# Group index from dimensional sensitivities

**Goal.** Express the group index of a channel waveguide through its response to changes of size and of material index. The rib used below has a ridge width $w$, a total silicon thickness $h$ in the ridge, and a slab thickness $s$ beside the ridge.

## 1. Premises and conventions

- The waveguide is uniform along $z$, lossless, isotropic and nonmagnetic. Material $i$ has a real index $n_i(\omega)$.
- The cross-section is fixed by independent lengths $d_j$; any angles are held constant. For the rib, the $d_j$ are $w$, $h$ and $s$: the slab extends without limit sideways, and the oxide above and below extends without limit vertically.
- Fields vary as $e^{i(\beta z-\omega t)}$, and the effective index is defined by $\beta=n_{\rm eff}\,\omega/c$.
- One guided, nondegenerate mode is followed, and its $n_{\rm eff}$ is a differentiable function of frequency, lengths and indices.
- The group index is $n_g=c/v_g=c\,d\beta/d\omega$, taken with the lengths fixed.

## 2. Remove the length scale

In each material, Maxwell's equations read $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0n_i^2\mathbf E$. Taking the curl of the first and inserting the second gives

$$\nabla\times\nabla\times\mathbf E=\frac{\omega^2}{c^2}\,n_i^2\,\mathbf E .$$

**Stop and predict.** Measure every position in units of $c/\omega$. Where can the frequency still appear?

Set $\boldsymbol\rho=\omega\mathbf r/c$, so that $\nabla=(\omega/c)\nabla_\rho$. The factor $\omega^2/c^2$ cancels:

$$\nabla_\rho\times\nabla_\rho\times\mathbf E=n_i^2\,\mathbf E .$$

The phase factor becomes $e^{i\beta z}=e^{in_{\rm eff}\rho_z}$. The tangential components of $\mathbf E$ and $\mathbf H$ remain continuous at each interface, and a guided field still decays away from the core. The interfaces now lie at positions set by the numbers

$$u_j=\frac{\omega d_j}{c}.$$

The frequency therefore enters in two places: through the $u_j$ and through the material indices. Hence

$$n_{\rm eff}=F(u_1,u_2,\ldots;\,n_1,n_2,\ldots).$$

This is scale invariance: with the $n_i$ held fixed, doubling the frequency and halving every length leaves $n_{\rm eff}$ unchanged.

## 3. Turn frequency changes into size changes

**Stop and predict.** Hold the $n_i$ fixed. How does a small fractional rise in $\omega$ compare with the same fractional rise in every length?

They have the same effect, because both multiply every $u_j$ by the same factor. To write this as derivatives, change one length at fixed $\omega$, fixed indices and fixed other lengths:

$$d_j\frac{\partial n_{\rm eff}}{\partial d_j}=d_j\,\frac{\omega}{c}\,\frac{\partial F}{\partial u_j}=u_j\frac{\partial F}{\partial u_j}.$$

Next, change $\omega$ at fixed lengths and let the indices follow their dispersion. Since $\omega\,du_j/d\omega=u_j$, the chain rule gives

$$\omega\frac{dn_{\rm eff}}{d\omega}=\sum_j u_j\frac{\partial F}{\partial u_j}+\sum_i\frac{\partial F}{\partial n_i}\,\omega\frac{dn_i}{d\omega}.$$

Define $\Gamma_i=\partial n_{\rm eff}/\partial n_i$ at fixed frequency, lengths and other indices. The index $n_i$ is changed everywhere that material $i$ is present, so ridge and slab silicon share one $\Gamma$.

## 4. Assemble the group index

**Stop and predict.** Differentiate $\beta=n_{\rm eff}\,\omega/c$. Which term joins the two sums?

The product rule gives

$$n_g=c\frac{d\beta}{d\omega}=n_{\rm eff}+\omega\frac{dn_{\rm eff}}{d\omega}.$$

Inserting the result of section 3 yields

$$\boxed{\,n_g=n_{\rm eff}+\sum_j d_j\frac{\partial n_{\rm eff}}{\partial d_j}+\sum_i\Gamma_i\,\omega\frac{dn_i}{d\omega}\,}$$

## 5. Two checks of understanding

**Which lengths count?** Suppose the rib is described by the etch depth $e=h-s$ instead of $h$. Should $e$ be added to the list?

No: it replaces $h$. With $h=e+s$, the derivatives become $(\partial/\partial e)_s=\partial_h$ and $(\partial/\partial s)_e=\partial_h+\partial_s$, where $\partial_h$ and $\partial_s$ belong to the pair $(h,s)$. Then

$$e\,\partial_h+s(\partial_h+\partial_s)=h\,\partial_h+s\,\partial_s .$$

Either independent set gives the same sum.

**Is $\Gamma_i$ an energy fraction?** Test this on a guide that can be solved in closed form: two perfectly conducting plates a distance $a$ apart, filled with index $n(\omega)$. The condition of zero tangential electric field at the plates contains no length, so section 2 applies. The mode with transverse field $\sin(\pi x/a)$ parallel to the plates has

$$n_{\rm eff}=\sqrt{n^2-\left(\frac{\pi c}{\omega a}\right)^2}.$$

For a propagating mode this is real and positive. Its sensitivities are

$$a\frac{\partial n_{\rm eff}}{\partial a}=\frac{n^2-n_{\rm eff}^2}{n_{\rm eff}},\qquad \Gamma=\frac{n}{n_{\rm eff}} .$$

The boxed formula then gives

$$n_g=\frac{n}{n_{\rm eff}}\left(n+\omega\frac{dn}{d\omega}\right),$$

which is also what direct differentiation of $\omega n_{\rm eff}$ gives. Here $n_{\rm eff}<n$, so $\Gamma>1$. An energy fraction cannot exceed 1; $\Gamma_i$ is therefore to be read as a derivative.

The sensitivity $\Gamma$ stays above 1 throughout and climbs steeply towards the left, where $n_{\rm eff}$ falls towards zero. Plotted is $\Gamma=n/n_{\rm eff}$ for the plate guide against $n\omega a/(\pi c)$, the only combination of index, frequency and plate distance on which it depends. For widely spaced plates the curve approaches the limit of an energy fraction from above.

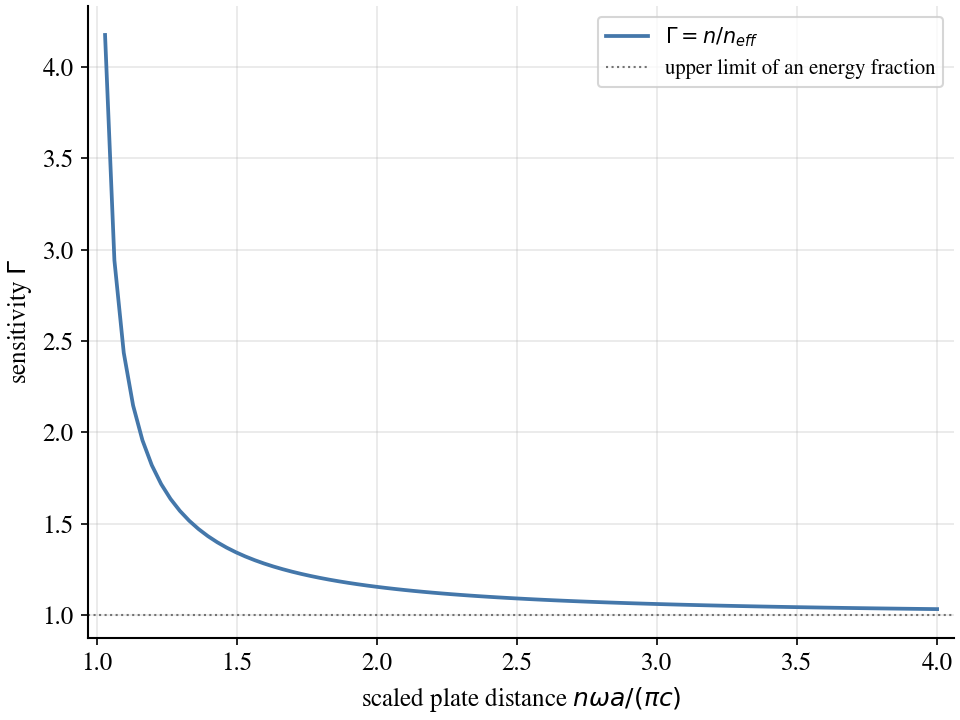

## 6. Numerical illustration: a silicon rib

Take a model silicon rib surrounded by oxide, with $w=$ 500 nm, $h=$ 220 nm and $s=$ 70 nm, at a vacuum wavelength of 1550 nm. The assumed indices are $n_{\rm Si}=$ 3.48 and $n_{\rm ox}=$ 1.44. The assumed dispersions $\omega\,dn/d\omega$ are 0.12 for silicon and 0.02 for oxide.

The effective index is defined here by the effective-index model, which replaces the cross-section by two successive slab problems. The mode is the fundamental one with mainly horizontal electric field.

**Vertical problem.** For a silicon layer of scaled thickness $u$, the electric field is parallel to the layer. It is a cosine inside and decays exponentially outside. Continuity of the field and its slope gives the layer index $N$ as the root of

$$f=u\sqrt{n_{\rm Si}^2-N^2}-2\arctan\sqrt{\frac{N^2-n_{\rm ox}^2}{n_{\rm Si}^2-N^2}}=0 .$$

Using $u_h=\omega h/c$ gives $N_h=$ 2.851 for the ridge. Using $u_s=\omega s/c$ gives $N_s=$ 1.919 for the slab.

**Horizontal problem.** The electric field is now normal to the side walls. The magnetic field and its slope divided by the squared index are continuous, so with $u_w=\omega w/c$

$$g=u_w\sqrt{N_h^2-n_{\rm eff}^2}-2\arctan\left(\frac{N_h^2}{N_s^2}\sqrt{\frac{n_{\rm eff}^2-N_s^2}{N_h^2-n_{\rm eff}^2}}\right)=0 .$$

The root is $n_{\rm eff}=$ 2.569.

**Stop and predict.** Does the boxed formula hold within this model, although the model is not the full Maxwell problem?

Yes. Lengths enter $f$ and $g$ solely through $u_h$, $u_s$ and $u_w$, so the model index has the form $F(u_j;n_i)$ from which sections 3 and 4 start.

**Sensitivities.** Differentiating $f=0$ and $g=0$ implicitly gives

$$\frac{\partial N}{\partial p}=-\frac{\partial f/\partial p}{\partial f/\partial N},\qquad \frac{\partial n_{\rm eff}}{\partial q}=-\frac{\partial g/\partial q}{\partial g/\partial n_{\rm eff}},$$

where $p$ is $u$, $n_{\rm Si}$ or $n_{\rm ox}$, and $q$ is $u_w$, $N_h$ or $N_s$. The chain rule then supplies

$$w\frac{\partial n_{\rm eff}}{\partial w}=u_w\frac{\partial n_{\rm eff}}{\partial u_w},\qquad h\frac{\partial n_{\rm eff}}{\partial h}=\frac{\partial n_{\rm eff}}{\partial N_h}\,u_h\frac{\partial N_h}{\partial u_h},$$

$$s\frac{\partial n_{\rm eff}}{\partial s}=\frac{\partial n_{\rm eff}}{\partial N_s}\,u_s\frac{\partial N_s}{\partial u_s},\qquad \Gamma_i=\frac{\partial n_{\rm eff}}{\partial N_h}\frac{\partial N_h}{\partial n_i}+\frac{\partial n_{\rm eff}}{\partial N_s}\frac{\partial N_s}{\partial n_i}.$$

The material sensitivities are $\Gamma_{\rm Si}=$ 1.02 and $\Gamma_{\rm ox}=$ 0.183.

| Contribution to $n_g$ | Value |
|---|---|
| $n_{\rm eff}$ | 2.5690 |
| width, $w\,\partial n_{\rm eff}/\partial w$ | 0.4381 |
| height, $h\,\partial n_{\rm eff}/\partial h$ | 0.6838 |
| slab thickness, $s\,\partial n_{\rm eff}/\partial s$ | 0.1178 |
| silicon dispersion | 0.1222 |
| oxide dispersion | 0.0037 |
| **sum, $n_g$** | **3.9345** |

As an independent check, shift the frequency by a fraction $\delta=$ 0.001 up and down, let each index change by $\pm\delta\,\omega\,dn_i/d\omega$, and solve both slab problems again. With $n_\pm$ the resulting effective indices, the centred difference

$$n_g\approx\frac{(1+\delta)n_+-(1-\delta)n_-}{2\delta}$$

gives 3.9345. The group index of this model rib is thus $n_g=$ 3.93.